# Etch velocity of a surface that alternates between SiOH and SiF

**Conventions for all problems.** A silica surface carries $N$ reactive sites per unit area. Each site is either SiOH or SiF, and $\theta$ is the fraction that is SiF.

- An SiOH site is fluorinated with probability $f_1\,dt$ in a short time $dt$.
- An SiF site loses its silicon with probability $f_2\,dt$. This removal step lumps together everything between the first Si–F bond and the detached silicon.
- Each removal takes the volume $\Omega$ from the solid and leaves one new SiOH site, so $N$ stays constant.
- Fluorination is irreversible, and sites react independently of each other and of their history.
- Bath composition and temperature at the surface are fixed, so $f_1$ and $f_2$ are positive constants.

The etch velocity $v$ is the rate at which the mean surface position recedes into the solid, counted positive.

## Problem 1. Coverage (4 points)

Set up the balance for $\theta$, solve it for an initial coverage $\theta_0$, and find the steady coverage.

**Solution.** Fluorination acts on the fraction $1-\theta$ and raises $\theta$. Removal acts on the fraction $\theta$ and lowers it:

$$\frac{d\theta}{dt}=f_1(1-\theta)-f_2\theta=f_1-(f_1+f_2)\theta .$$

Setting the derivative to zero gives the steady coverage

$$\theta^*=\frac{f_1}{f_1+f_2}.$$

The deviation $u=\theta-\theta^*$ obeys $du/dt=-(f_1+f_2)u$, so it decays exponentially:

$$\theta(t)=\theta^*+(\theta_0-\theta^*)\,e^{-(f_1+f_2)t}.$$

Every initial coverage therefore leads to the same steady state, with relaxation time $1/(f_1+f_2)$.

## Problem 2. Steady velocity (4 points)

Derive the steady etch velocity from the removal events, and show that counting fluorination events gives the same value.

**Solution.** On an area $A$ there are $NA\theta$ SiF sites. In the time $dt$ they undergo $NA\theta f_2\,dt$ removals, each of volume $\Omega$. The volume lost is also $Av\,dt$, hence

$$v=N\Omega f_2\theta .$$

Inserting $\theta^*$ gives the steady velocity

$$\boxed{v=N\Omega\,\frac{f_1f_2}{f_1+f_2}}$$

The fluorination events per site and time are

$$f_1(1-\theta^*)=\frac{f_1f_2}{f_1+f_2},$$

which equals $f_2\theta^*$. In the steady state one fluorination accompanies one removal on average. The two rates must not be added, since $\Omega$ belongs to a complete cycle and the sum would count each cycle twice.

The dimensions agree: $N\Omega$ is an area density times a volume, thus a length, and the fraction is a frequency.

## Problem 3. The cycle time (4 points)

Obtain the same velocity by following one site through many cycles. Interpret $\theta^*$ as a fraction of time.

**Solution.** Let $S(t)$ be the probability that a step of frequency $f$ has not yet occurred at time $t$ after it became possible. Then $dS/dt=-fS$ and $S(0)=1$, so $S=e^{-ft}$. The waiting time has the density $fe^{-ft}$ and the mean

$$\int_0^\infty t\,f e^{-ft}\,dt=\frac1f .$$

A cycle consists of one wait as SiOH followed by one wait as SiF. Means add, so the mean cycle time is

$$\tau=\frac1{f_1}+\frac1{f_2}=\frac{f_1+f_2}{f_1f_2}.$$

Successive cycles are independent and identically distributed with a finite mean. By the law of large numbers, the duration of $n$ cycles divided by $n$ tends to $\tau$. The long-time number of removals per site and time is therefore $1/\tau$, and

$$v=\frac{N\Omega}{\tau},\qquad \frac1v=\frac1{N\Omega}\left(\frac1{f_1}+\frac1{f_2}\right).$$

This is the series law: the times of the two steps add, not their frequencies. The site spends the fraction $(1/f_2)/\tau=f_1/(f_1+f_2)=\theta^*$ of its time as SiF.

## Problem 4. Which step controls? (5 points)

Define the control coefficients $C_i=\partial\ln v/\partial\ln f_i$ at fixed $N\Omega$. Calculate them and decide when the slower step alone sets the velocity.

**Solution.** From $\ln v=\ln(N\Omega)+\ln f_1+\ln f_2-\ln(f_1+f_2)$ follows

$$C_1=1-\frac{f_1}{f_1+f_2}=\frac{f_2}{f_1+f_2},\qquad C_2=\frac{f_1}{f_1+f_2},\qquad C_1+C_2=1 .$$

The slower step has the larger coefficient. Each coefficient is also the share of the cycle time that its step takes, for instance $C_1=(1/f_1)/\tau$.

Let $m$ be the smaller and $M$ the larger frequency. Then

$$v=\frac{N\Omega\,m}{1+m/M}.$$

- For $m/M\to0$ the velocity tends to $N\Omega m$, and the slower step alone sets it.
- For $m=M$ the velocity is $N\Omega m/2$, and both coefficients equal $1/2$.

Since $0<m/M\le1$, the velocity lies in the range

$$\tfrac12N\Omega m\le v<N\Omega m .$$

For comparable frequencies control is shared, and replacing the series law by $N\Omega m$ overstates the velocity by the factor $1+m/M$.

## Problem 5. Depth after immersion (4 points)

The surface enters the bath fully hydroxylated, $\theta_0=0$. Find the etched depth $d(t)$ and bound the depth lost to the start-up.

**Solution.** The relation $v=N\Omega f_2\theta$ holds at every instant. With the coverage from Problem 1,

$$d(t)=N\Omega f_2\theta^*\int_0^t\left(1-e^{-(f_1+f_2)t'}\right)dt' .$$

Writing $v$ for the steady velocity, the integral gives

$$d(t)=vt-\delta\left(1-e^{-(f_1+f_2)t}\right),\qquad \delta=\frac{v}{f_1+f_2}=N\Omega\,\frac{f_1f_2}{(f_1+f_2)^2}.$$

At long times the depth runs parallel to $vt$ and lies below it by $\delta$. From

$$\frac14-\frac{f_1f_2}{(f_1+f_2)^2}=\frac{(f_1-f_2)^2}{4(f_1+f_2)^2}\ge0$$

follows $\delta\le N\Omega/4$, with equality for $f_1=f_2$.

## Problem 6. Apparent activation energy (5 points)

Let $f_i=A_ie^{-\beta E_i}$ with $\beta=1/(k_BT)$, where $A_i$, $E_i$, $N$ and $\Omega$ do not depend on temperature. Find $E_\text{app}=-d\ln v/d\beta$ and the sign of its change on heating.

**Solution.** Since $d\ln f_i/d\beta=-E_i$, the chain rule gives

$$E_\text{app}=C_1E_1+C_2E_2 .$$

The apparent energy is an average weighted by control. The weights depend on temperature through $C_1/C_2=f_2/f_1$, so

$$\frac{d}{d\beta}\ln\frac{C_1}{C_2}=E_1-E_2 .$$

With $C_2=1-C_1$ the left side is $(dC_1/d\beta)/(C_1C_2)$. Hence $dC_1/d\beta=C_1C_2(E_1-E_2)$, and

$$\frac{dE_\text{app}}{d\beta}=(E_1-E_2)\frac{dC_1}{d\beta}=C_1C_2(E_1-E_2)^2\ge0 .$$

Heating lowers $\beta$. For $E_1\ne E_2$ the apparent activation energy therefore falls on heating, because control moves towards the step with the lower activation energy.

## Problem 7. Fused silica in concentrated buffered HF (10 points)

A model of fused silica in concentrated buffered HF has the following assumed parameters:

- site density $N=$ 5 nm$^{-2}$ and volume per cycle $\Omega=$ 0.045 nm$^3$;
- frequencies $f_1=$ 12 s$^{-1}$ and $f_2=$ 18 s$^{-1}$ at 298 K;
- activation energies $E_1=$ 0.30 eV and $E_2=$ 0.50 eV.

All results below belong to this model.

(a) Find the steady coverage and velocity.
(b) Quantify the control, and compare doubling $f_1$ with doubling $f_2$.
(c) How long does a fully hydroxylated surface need to lose 200 nm?
(d) Find the velocity and the apparent activation energy at 308 K.

**Solution (a).** The steady coverage is $\theta^*=$ 0.400. The length removed when every site completes one cycle is $N\Omega=$ 0.225 nm, and the mean cycle time is $\tau=$ 0.139 s. The series law gives

$v=N\Omega/\tau=$ 1.62 nm/s.

**Solution (b).** The control coefficients are $C_1=$ 0.600 for fluorination and $C_2=$ 0.400 for removal. Fluorination is the slower step and has the larger share, but removal retains the rest. Using fluorination alone would give $N\Omega f_1=$ 2.70 nm/s, too large by the factor $1+f_1/f_2=$ 1.67.

For a finite change the full law is needed. Doubling $f_1$ multiplies the velocity by $2(f_1+f_2)/(2f_1+f_2)$. Doubling $f_2$ multiplies it by $2(f_1+f_2)/(f_1+2f_2)$.

| Change | Velocity in nm/s | Factor |
|---|---|---|
| none | 1.62 | 1 |
| $f_1$ doubled | 2.31 | 1.43 |
| $f_2$ doubled | 2.02 | 1.25 |
| both doubled | 3.24 | 2 |

Speeding up the slower step helps more, yet neither single change doubles the velocity.

How far does the velocity stay below the value that the slower step alone would set? The plot shows both against $f_1$, with $f_2=$ 18 s$^{-1}$ and $N\Omega=$ 0.225 nm held fixed. The gap is widest at $f_1=f_2$, where the series law gives half of the 4.05 nm/s expected from one step alone, and it narrows on either side.

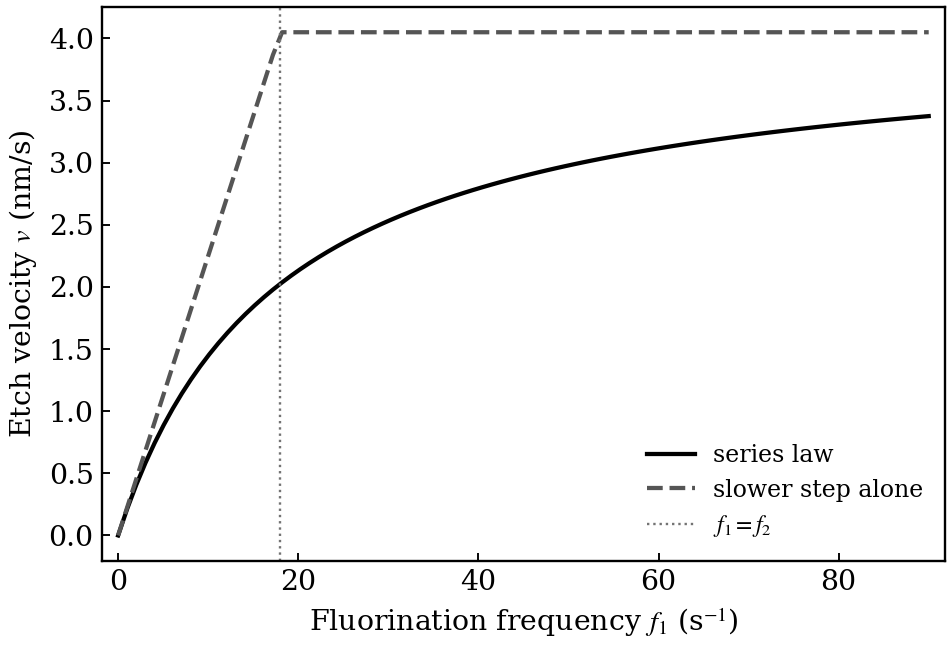

**Solution (c).** The relaxation time is $1/(f_1+f_2)=$ 0.0333 s, and the start-up costs the depth $\delta=$ 0.0540 nm. Dropping the exponential in $d(t)$ gives

$t=(d+\delta)/v=$ 123 s.

At this time $(f_1+f_2)t=$ 3700. The dropped term is $\delta e^{-(f_1+f_2)t}$, and it does not affect the printed digits.

**Solution (d).** Each frequency grows by the factor $\exp[(E_i/k_B)(1/T_1-1/T_2)]$, where $T_1$ and $T_2$ are the two bath temperatures. This gives $f_1=$ 17.5 s$^{-1}$ and $f_2=$ 33.9 s$^{-1}$. The series law then yields

$v=$ 2.60 nm/s.

The control coefficient of fluorination rises from 0.600 to 0.659. The apparent activation energy falls from 0.380 eV to 0.368 eV, as Problem 6 requires for $E_1\ne E_2$.

As a check, the two velocities give the mean slope

$\ln[v(T_2)/v(T_1)]/(\beta_1-\beta_2)=$ 0.374 eV.

It lies between the two apparent energies, as the mean value theorem demands. At both temperatures the two frequencies are comparable, and the velocity follows from the sum of both waiting times.